# Weakest-link scaling of dielectric breakdown with area

**Conventions.** $F_A(t)$ is the fraction of capacitors of area $A$ that have broken down by time $t>0$, and $1-F_A(t)$ is the surviving fraction. All areas are compared at the same oxide thickness, voltage and temperature. Logarithms are natural. $A_0$ is a reference area, and $r=A/A_0$ is the area ratio. A device counts as failed at its first breakdown. The quantity

$$W=\ln[-\ln(1-F)]$$

is the ordinate of a Weibull plot, whose abscissa is $\ln t$.

## Problem 1. From scattered weak spots to a survival law

A large oxide sheet of area $\Sigma$ contains weak spots. Each spot has its own breakdown time. The positions are independent of each other and of the breakdown times, and each position is uniformly distributed over the sheet. By time $t$, $K$ spots have reached their breakdown times.

(a) Find the probability that a region of area $A$ contains none of these $K$ spots, in the limit of a large sheet with fixed density $M(t)=K/\Sigma$.

(b) Show that disjoint regions survive independently in this limit.

(c) State the corresponding law for a line of length $L$.

### Solution

(a) One spot misses the region with probability $1-A/\Sigma$. The positions are independent, so all $K$ spots miss it with probability

$$\left(1-\frac{A}{\Sigma}\right)^K=\left(1-\frac{AM}{K}\right)^K .$$

For $K\to\infty$ at fixed $M$ this tends to $e^{-AM}$. A capacitor survives past $t$ if it contains no spot with a breakdown time up to $t$. Therefore

$$1-F_A(t)=e^{-A\,M(t)} .$$

The function $M(t)$ cannot decrease, because a spot that has reached its breakdown time by $t$ has also reached it by any later time.

(b) Two disjoint regions of areas $A_1$ and $A_2$ both survive if their union contains no broken spot. The argument in (a) uses the area of a region and not its shape or connectedness, so it applies to the union:

$$e^{-(A_1+A_2)M}=e^{-A_1M}\,e^{-A_2M}.$$

The joint survival probability is the product of the separate ones. The same step extends to any finite number of disjoint regions. A circuit with many separate gates can therefore be described by its total gate area.

(c) If the spots are scattered in the same way along a line, a segment of length $L$ replaces the region, and $M$ becomes a number per length. The survival probability is $e^{-LM(t)}$. Every area ratio below may then be read as a length ratio.

## Problem 2. Comparing two areas

(a) Eliminate $M(t)$ and express $F_A$ through $F_{A_0}$.

(b) Find how the Weibull plot changes with area.

(c) A time $t_p(A)$ is defined by $F_A(t_p)=p$. Which fraction $q$ of the reference capacitors has failed at that time?

(d) Interpret the result when $r$ is a whole number, and find an upper bound on $F_A$ for $r\ge 1$.

### Solution

(a) Problem 1 gives $1-F_{A_0}=e^{-A_0M}$. Raising this to the power $r=A/A_0$ gives $e^{-AM}$, so

$$1-F_A(t)=[1-F_{A_0}(t)]^{A/A_0}.$$

No particular dependence of $M$ on time has been used.

(b) Taking the logarithm and reversing the sign gives

$$-\ln(1-F_A)=r\,[-\ln(1-F_{A_0})].$$

A second logarithm, taken at times with $0<F_{A_0}<1$, yields

$$W_A(t)=W_{A_0}(t)+\ln\frac{A}{A_0}.$$

The whole curve moves vertically by the same amount at every such time. It moves upward for a larger area.

(c) Setting $F_A=p$ and $F_{A_0}=q$ in (a) gives $1-p=(1-q)^r$, hence

$$q=1-(1-p)^{1/r}.$$

The time at which large devices reach the fraction $p$ is the time at which reference capacitors reach the fraction $q$.

(d) For whole $r$, the power $[1-F_{A_0}]^r$ is the probability that $r$ independent reference capacitors all survive. The first failure time in a group of $r$ such capacitors thus has the same distribution as the life of one device of area $rA_0$. For $r\ge1$, Bernoulli's inequality gives $(1-F_{A_0})^r\ge1-rF_{A_0}$, so

$$F_A\le r\,F_{A_0}.$$

To first order in $F_{A_0}$ the two sides are equal.

## Problem 3. The Weibull law under a change of area

The reference capacitors follow a Weibull law with shape parameter $\beta>0$ and characteristic life $\eta_0$:

$$F_{A_0}(t)=1-\exp\left[-\left(\frac{t}{\eta_0}\right)^\beta\right].$$

(a) Find the law for area $A$.

(b) Find its quantiles and its mean.

(c) Show how the characteristic lives of two areas determine $\beta$.

### Solution

(a) The area law multiplies the exponent by $r$:

$$1-F_A(t)=\exp\left[-r\left(\frac{t}{\eta_0}\right)^\beta\right]
=\exp\left[-\left(\frac{t}{\eta_A}\right)^\beta\right].$$

Comparing the two forms gives $\eta_A^{-\beta}=r\,\eta_0^{-\beta}$, and therefore

$$\eta_A=\eta_0\left(\frac{A_0}{A}\right)^{1/\beta}.$$

The shape parameter is unchanged. On the Weibull plot the law is the straight line $W=\beta\ln t-\beta\ln\eta$. Moving a line of slope $\beta$ upward by $\ln r$ is the same as moving it along the time axis by $-(\ln r)/\beta$, which is the change in $\ln\eta$.

(b) Solving $F_A(t_p)=p$ gives

$$t_p(A)=\eta_0\left[\frac{-\ln(1-p)}{r}\right]^{1/\beta}.$$

Every quantile carries the same factor $r^{-1/\beta}$. The mean life is the integral of the surviving fraction over time:

$$\int_0^\infty e^{-(t/\eta_A)^\beta}\,dt=\eta_A\,\Gamma\left(1+\frac1\beta\right).$$

Since $\beta$ does not change, the mean carries this factor too.

(c) For $A\ne A_0$, the logarithm of the result in (a) gives

$$\beta=\frac{\ln(A/A_0)}{\ln(\eta_0/\eta_A)}.$$

Under the premises of Problem 1 and a Weibull law, this value must agree with the slope of each separate Weibull plot.

## Problem 4. Which laws turn every area change into a time rescaling?

Suppose that for each $a=A/A_0>0$ there is a number $k(a)>0$ such that

$$F_A(t)=F_{A_0}(k(a)\,t)\qquad\text{for all }t>0.$$

Suppose also that $0<F_{A_0}(t_1)<1$ at some time $t_1>0$. Show that the area law then forces $F_{A_0}$ to be a Weibull law.

### Solution

Define $H(t)=-\ln[1-F_{A_0}(t)]$. It cannot decrease with time, and $0<H(t_1)<\infty$. The area law and the supposed rescaling together require

$$H(k(a)t)=a\,H(t).$$

**The function $k$ increases.** If $a<a'$, then

$$H(k(a)t_1)=aH(t_1)<a'H(t_1)=H(k(a')t_1).$$

As $H$ cannot decrease, $k(a)<k(a')$.

**The function $k$ is multiplicative.** Applying the rescaling twice gives, for all $t>0$,

$$H(k(a)k(b)t)=ab\,H(t)=H(k(ab)t).$$

With $\rho=k(a)k(b)/k(ab)$ this reads $H(\rho s)=H(s)$ for all $s>0$. Suppose $\rho\ne1$. For any $s<s'$ some positive or negative integer $n$ makes $\rho^n s>s'$, and then

$$H(s)\le H(s')\le H(\rho^n s)=H(s).$$

So $H$ would be constant. This contradicts $H(k(2)t_1)=2H(t_1)$. Hence $\rho=1$ and $k(ab)=k(a)k(b)$.

**The function $k$ is a power.** Let $g(u)=\ln k(e^u)$. Then $g(u+v)=g(u)+g(v)$, and $g$ is strictly increasing. The monotone solutions of this equation, Cauchy's functional equation, are linear. Thus $g(u)=u/\beta$ with some $\beta>0$, and $k(a)=a^{1/\beta}$.

**The law follows.** For any $t>0$ choose $a=(t/t_1)^\beta$, so that $k(a)t_1=t$. Then

$$H(t)=\left(\frac{t}{t_1}\right)^\beta H(t_1)=\left(\frac{t}{\eta_0}\right)^\beta,
\qquad \eta_0=t_1\,H(t_1)^{-1/\beta}.$$

This is the Weibull law. Problem 3 supplies the converse, with $k(r)=r^{1/\beta}$. Under the stated premises, the Weibull family is therefore the only one for which every area change is a pure rescaling of time.

## Problem 5. From a test capacitor to the total gate area

SiO$_2$ test capacitors have an area $A_0=$ 10⁻⁴ cm². A circuit with the same oxide has a total gate area $A=$ 0.1 cm² and fails at the first breakdown in any gate. The requirement is that no more than a fraction $p=$ 10⁻⁴ of the circuits has failed after 3 × 10⁸ s.

The model assumes a Weibull law for the test capacitors at the operating voltage and temperature, with an assumed characteristic life $\eta_0=$ 10¹³ s and an assumed shape parameter $\beta=$ 1.6.

(a) Find the vertical shift of the Weibull plot and the test-capacitor fractions that correspond to the fraction $p$ and to the median of the circuits.

(b) Find the characteristic life of the circuits and the time at which the fraction $p$ has failed.

(c) Find the failed fraction at the required life.

(d) Repeat the decision with an assumed $\beta=$ 1.5 and the same $\eta_0$.

### Solution

(a) The area ratio is $r=$ 1000, and the plot moves upward by $\ln r=$ 6.91. Problem 2(c) gives

- $q=$ 1.00 × 10⁻⁷ for the specified fraction $p$;
- $q=$ 6.93 × 10⁻⁴ for the median, $p=1/2$.

These two values depend on the area law and not on the Weibull assumption. The first means that one test capacitor in 1.00 × 10⁷ fails, on average, by the time at which the circuits reach their specified fraction. By Problem 2(d), a sample of $r$ test capacitors has a probability of just $p$ of containing a failure by that time. With probability $1-p$ the sample contains none, and the time then has to come from a law continued to lower fractions.

(b) The time factor is $r^{-1/\beta}=$ 0.0133. It lowers the characteristic life from 10¹³ s to

$$\eta_A=\eta_0\,r^{-1/\beta},$$

which is 1.33 × 10¹¹ s. The quantile formula of Problem 3 gives $t_p(A)=$ 4.22 × 10⁸ s. This exceeds the required life, so the model circuit meets the requirement.

The distance from $\eta_0$ to $t_p$ has two parts:

$$\ln\frac{\eta_0}{t_p(A)}=\frac1\beta\left[\ln r+\ln\frac{1}{-\ln(1-p)}\right].$$

In the bracket, the area contributes 6.91 and the low failed fraction contributes 9.21.

(c) At the required life $t$,

$$F_A(t)=1-\exp\left[-r\left(\frac{t}{\eta_0}\right)^\beta\right],$$

which is 5.80 × 10⁻⁵. For a single test capacitor the corresponding fraction is 5.80 × 10⁻⁸. The circuit value lies below $p$, in agreement with (b).

(d) Differentiating the quantile at fixed $\eta_0$ gives

$$\frac{\partial\ln t_p(A)}{\partial\beta}
=\frac{1}{\beta^2}\left[\ln r+\ln\frac{1}{-\ln(1-p)}\right].$$

Both terms in the bracket are positive here, so a smaller $\beta$ shortens the projected time. With $\beta=$ 1.5 the quantile formula gives 2.15 × 10⁸ s, which is 0.511 times the earlier result. This is below the required life, and the decision is reversed.

## Problem 6. The same projection with a lognormal law

Replace the Weibull law of the test capacitors by a lognormal law,

$$F_{A_0}(t)=\Phi\left(\frac{\ln(t/t_m)}{\sigma}\right),$$

where $\Phi$ is the standard normal distribution function, $t_m$ the median and $\sigma$ the width in $\ln t$. Choose $t_m$ and $\sigma$ so that both laws give the same times at the failed fractions $1/10$ and $1/2$ of the test capacitors. Keep the assumed $\eta_0$ and the first assumed value of $\beta$, 1.6.

(a) Determine $t_m$ and $\sigma$.

(b) Find the factor by which the area change multiplies the time at a given failed fraction.

(c) Compare the projected times at the specified fraction $p$.

### Solution

(a) Let $z(p)$ be the inverse of $\Phi$, so that $z(1/2)=0$. Equality at the median gives $t_m=\eta_0(\ln2)^{1/\beta}$, which is 7.95 × 10¹² s. The Weibull times at the two fractions have the ratio $[\ln2/\ln(10/9)]^{1/\beta}$, and the lognormal times have the ratio $e^{-\sigma z(1/10)}$. Hence

$$\sigma=\frac{1}{-\beta\,z(1/10)}\,\ln\frac{\ln2}{\ln(10/9)},$$

which is 0.919.

(b) The area law maps the circuit fraction $p$ to the test fraction $q=1-(1-p)^{1/r}$. Therefore $t_p(A)=t_m e^{\sigma z(q)}$, while $t_p(A_0)=t_m e^{\sigma z(p)}$, and

$$\frac{t_p(A)}{t_p(A_0)}=e^{\sigma[z(q)-z(p)]}.$$

| Circuit fraction $p$ | $z(p)$ | $z(q)$ | Lognormal time factor | Weibull time factor |
|---|---|---|---|---|
| 1/2 | 0 | −3.20 | 0.0530 | 0.0133 |
| 10⁻⁴ | −3.72 | −5.20 | 0.257 | 0.0133 |

The lognormal factor differs between the rows, so this area change is not a pure rescaling of time. The vertical shift by $\ln r$ still holds, because Problem 2 did not specify the law of life.

(c) At the specified fraction the lognormal law gives $t_p(A)=$ 6.70 × 10¹⁰ s, against 4.22 × 10⁸ s from the Weibull law. The ratio is 159, although the two laws agree at both matched points of the test capacitor. The area law fixes the test fraction $q$ at which the time must be read. The law chosen for the test capacitors fixes the time found there.

The Weibull and lognormal times of the test capacitors meet at the matched fractions 1/10 and 1/2, whereas those of the circuits are apart even at the median and separate further toward small failed fractions. Plotted is the time $t_p$ at which a fraction $p$ has failed, for the areas $A_0$ and $A=rA_0$, with $r=$ 1000, $\eta_0=$ 10¹³ s and $\beta=$ 1.6 held fixed. The vertical line marks the specified fraction, 10⁻⁴.

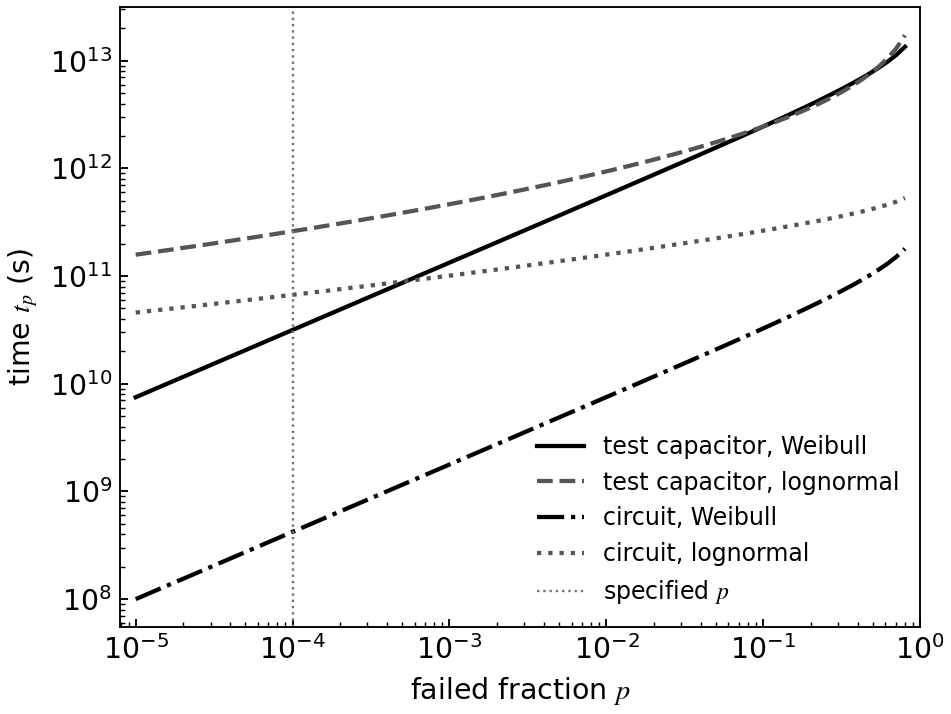

